\section*{Silicon in a Cl$_2$ inductively coupled plasma: what moves the etch rate?}

\textbf{Question.} Silicon is etched at an ion energy of 100 eV and an ion current density of 1 mA/cm$^2$. I change one condition at a time: the ion current, the ion energy, the chlorine supply, the ion energy at fixed ion power, and the ion charge. Which way does the vertical etch rate go, and by what factor?

\subsection*{The rate formula}

$J$ is the current density of positive ions arriving at the wafer, counted as positive; the electron current is not part of it. The surface is flat, the ions arrive along its normal, and all of them are singly charged until change 5. The yield $Y$ is the number of silicon atoms removed per arriving ion, and $n_s$ is the number of silicon atoms per volume of the solid.

In a time $dt$ an area $A$ receives $JA\,dt/e$ ions and loses $YJA\,dt/e$ atoms. In steady state the chlorinated surface layer keeps its silicon content, so the solid below supplies these atoms and recedes by a depth $R\,dt$ that contains $n_sRA\,dt$ atoms. Equating the two counts gives
\begin{equation}
R=\frac{YJ}{e\,n_s}. \tag{1}
\end{equation}
I work with a model silicon of assumed atomic density $n_s=50$ nm$^{-3}$. At 1 mA/cm$^2$ the ion flux is $\Gamma=J/e=62.4$ nm$^{-2}$s$^{-1}$, and each unit of yield contributes 74.9 nm/min.

Equation (1) is proportional to $J$ at fixed $Y$. My question therefore turns on what each change does to $Y$.

\subsection*{A model for the yield}

Let $\theta$ be the chlorinated fraction of the surface sites. I assume that ions remove silicon from chlorinated sites alone, that there is no etching without ions, and that the chlorine carried by the ions can be left out of the balance. Then $Y=Y_s\theta$, where $Y_s$ is the yield of a fully chlorinated surface. For its energy dependence I assume a square-root law with threshold $E_{th}$:
\begin{equation}
Y_s(E)=Y_0\,\frac{\sqrt w-\sqrt r}{1-\sqrt r},\qquad w=\frac{E}{E_0},\quad r=\frac{E_{th}}{E_0},\quad w\ge r. \tag{2}
\end{equation}
Here $E_0=100$ eV, and the assumed parameters are $Y_0=1.5$ and $E_{th}=16$ eV.

A bare surface would take up chlorine atoms at a flux $G$, assumed to be 600 nm$^{-2}$s$^{-1}$; a partly covered one takes up $G(1-\theta)$. Each removed silicon atom carries away $x$ chlorine atoms, with $x=2$ assumed. With the abbreviation $P=Y_s\Gamma$, the steady balance is
\begin{equation}
G(1-\theta)=xP\theta
\quad\Longrightarrow\quad
\theta=\frac{G}{G+xP}. \tag{3}
\end{equation}
Inserting $Y=Y_s\theta$ into (1) gives
\begin{equation}
n_sR=\frac{PG}{G+xP},
\qquad
\frac{1}{n_sR}=\frac1P+\frac xG. \tag{4}
\end{equation}
The ion step and the chlorine step add like resistances in series.

For the starting point I find $\theta_0=0.762$, $Y=1.14$ and $R_0=85.6$ nm/min. As $P$ grows without bound at fixed $G$, the rate tends to $G/(xn_s)=360$ nm/min.

\subsection*{Two response factors}

If a change multiplies $P$ by $m$ and leaves $G$ alone, (4) gives
\begin{equation}
\frac{R'}{R_0}=\rho(m)=\frac{m}{\theta_0+m(1-\theta_0)}. \tag{5}
\end{equation}
If it multiplies $G$ by $k$ and leaves $P$ alone,
\begin{equation}
\frac{R'}{R_0}=\sigma(k)=\frac{k}{k\theta_0+1-\theta_0}. \tag{6}
\end{equation}
For small changes the logarithmic slopes are
\begin{equation}
\frac{\partial\ln R}{\partial\ln P}=\theta,\qquad
\frac{\partial\ln R}{\partial\ln G}=1-\theta. \tag{7}
\end{equation}
The coverage thus tells me how the control of the rate is shared between ions and chlorine.

I also want a quick estimate for large changes. The weighted inequality of arithmetic and geometric means gives $\theta_0+m(1-\theta_0)\ge m^{1-\theta_0}$, hence
\begin{equation}
\rho(m)\le m^{\theta_0},\qquad \sigma(k)\le k^{1-\theta_0}. \tag{8}
\end{equation}
The second bound follows in the same way. So I can extend the initial slope as a power law and know that the result is an upper bound.

\subsection*{Change 1: double the ion current}

\textbf{Reasoning.} I hold $E$ and $G$ fixed. Twice as many ions arrive, so the rate rises. They also strip chlorine faster, so $\theta$ and $Y$ fall, and the rate does not double. By (8) the factor is at most $2^{\theta_0}=1.70$.

\textbf{Calculation.} With $m=2$,
\begin{equation}
\frac{R'}{R_0}=\frac{2}{2-\theta_0}=1.62. \tag{9}
\end{equation}
The rate becomes 138 nm/min, while the yield drops from 1.14 to 0.924. Had I kept the old yield in (1), I would have predicted 171 nm/min.

\subsection*{Change 2: double the ion energy}

\textbf{Reasoning.} Now $J$ and $G$ stay fixed and the energy goes to 200 eV. Each ion removes more silicon from a chlorinated surface. Without a threshold, $Y_s$ would grow by $\sqrt2$. Subtracting the same $\sqrt r$ from the new and the old square root increases their ratio, so $m>\sqrt2$. The lower coverage then takes back part of the gain.

\textbf{Calculation.} From (2) with $w=2$,
\begin{equation}
m_E=\frac{\sqrt2-\sqrt r}{1-\sqrt r}=1.69,
\qquad
\frac{R'}{R_0}=\rho(m_E)=1.45. \tag{10}
\end{equation}
The new rate is 124 nm/min. This is less than the gain from doubling the current, because $m_E<2$ and $\rho$ increases with $m$.

\subsection*{Change 3: halve the chlorine supply}

\textbf{Reasoning.} The ion flux and energy are untouched, so a formula with a fixed yield would show no response. But fewer sites are chlorinated, and $Y$ falls. The initial slope is $1-\theta_0=0.238$, smaller than the slope $\theta_0$ for the ions, so I expect a loss well short of one half. The bound (8) puts the factor at or below 0.848.

\textbf{Calculation.} With $k=1/2$,
\begin{equation}
\frac{R'}{R_0}=\frac{1}{2-\theta_0}=0.808. \tag{11}
\end{equation}
The rate falls to 69.2 nm/min. The factor is half of that in (9). The reason is that $\theta$ depends on $P$ and $G$ through their ratio: doubling the ions and halving the chlorine produce the same coverage and the same yield.

\subsection*{Change 4: double the ion energy at fixed ion power}

\textbf{Reasoning.} The ions deliver the power density $JE/e=100$ mW/cm$^2$. If I keep this fixed and double $E$, then $J$ is halved. The current loses a factor of two, while the yield $Y_s$ gains the factor $m_E<2$ found above. The product $P$ falls, so the sign of change 2 is reversed.

\textbf{Calculation.} The factor for $P$ is $m_E/2=0.845$, and
\begin{equation}
\frac{R'}{R_0}=\rho(m_E/2)=0.877. \tag{12}
\end{equation}
The rate drops to 75.1 nm/min.

Would a lower energy be better? At fixed power $P\propto(\sqrt w-\sqrt r)/w$, and
\begin{equation}
\frac{d}{dw}\,\frac{\sqrt w-\sqrt r}{w}=\frac{2\sqrt r-\sqrt w}{2w^2}. \tag{13}
\end{equation}
$P$ rises up to $w=4r$ and falls beyond it. Since $R$ increases with $P$ at fixed $G$, the best energy is $4E_{th}=64$ eV, whatever the chlorine supply. There
\begin{equation}
m=\frac{1}{4\sqrt r\,(1-\sqrt r)}=1.04,\qquad \frac{R'}{R_0}=1.03. \tag{14}
\end{equation}
Going down too far loses the gain again. Setting $(\sqrt w-\sqrt r)/w=1-\sqrt r$ gives, besides $w=1$,
\begin{equation}
w=\frac{r}{(1-\sqrt r)^2}, \tag{15}
\end{equation}
or 44.4 eV. Between this energy and 100 eV the rate exceeds $R_0$ at the same ion power.

At fixed ion power the rate passes through a shallow maximum at 64 eV, whereas at fixed current it keeps rising with the ion energy. The figure shows $R'/R_0$ from the threshold upward for both cases, with the chlorine supply held at $G=600$ nm$^{-2}$s$^{-1}$. The curves cross at the starting point, $E=100$ eV and $J=1$ mA/cm$^2$, so a further increase in energy raises the rate in one case and lowers it in the other.

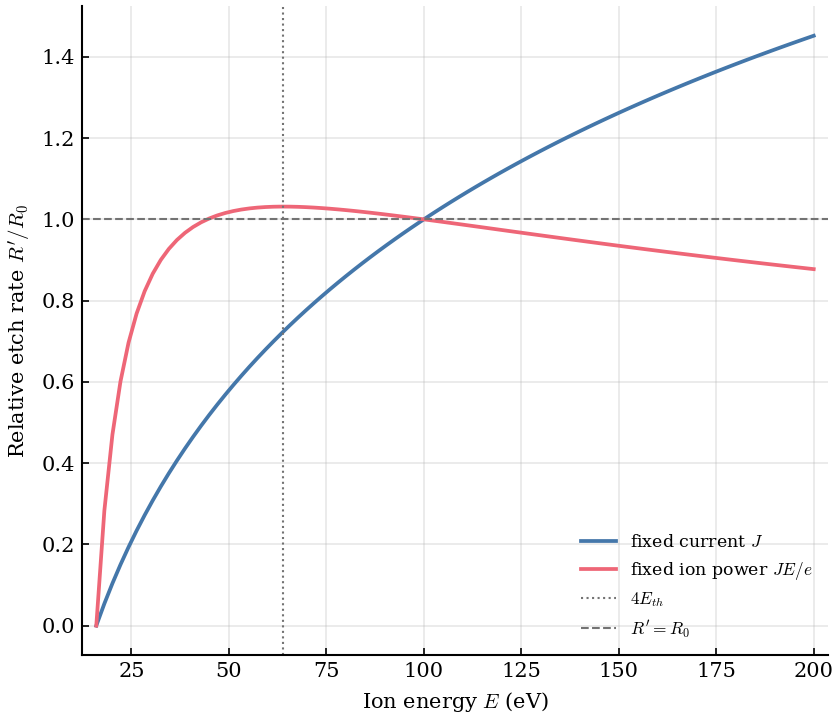

\subsection*{Change 5: let doubly charged ions carry part of the current}

\textbf{Reasoning.} I keep the total $J$ and the sheath voltage, and let a fraction $f=0.2$ of the current, an assumed value, be carried by doubly charged ions. The ions enter the sheath with zero energy in this model and cross it without collisions. A doubly charged ion then lands with $2E_0$. For the same current there are half as many such ions, each with twice the energy. That is the exchange made in change 4, applied to a fraction $f$ of the current. The rate must fall, by less than in change 4.

\textbf{Calculation.} I assume that (2) holds for both charge states at their own impact energies. Then $P$ is the sum over both groups, and
\begin{equation}
m_f=1-f+f\,\frac{m_E}{2}=0.969,\qquad \frac{R'}{R_0}=\rho(m_f)=0.976. \tag{16}
\end{equation}
The rate is 83.6 nm/min.

The yield needs care here. The number of ions per area and time is $(J/e)(1-f/2)$, so the atoms removed per ion are
\begin{equation}
Y'=\frac{e\,n_sR'}{J(1-f/2)}=1.24, \tag{17}
\end{equation}
above the starting value 1.14. If I inserted $R'$ and $J$ into (1) as though all ions were singly charged, I would obtain 1.12, below the starting value. That number counts atoms per elementary charge, and it moves in the opposite direction to the yield per ion.

\subsection*{Answers side by side}

\begin{center}
\begin{tabular}{lcc}
\hline
Change & $R'/R_0$ & $R'$ (nm/min)\\
\hline
$J$ doubled & 1.62 & 138\\
$E$ doubled, $J$ fixed & 1.45 & 124\\
$G$ halved & 0.808 & 69.2\\
$E$ doubled, $JE$ fixed & 0.877 & 75.1\\
Fraction $f$ of $J$ doubly charged & 0.976 & 83.6\\
\hline
\end{tabular}
\end{center}

These factors belong to the model with the assumed parameters above. Equation (1) holds in the first four changes with the yield of the new state; in the fifth, $J/e$ has to be replaced by the actual ion flux.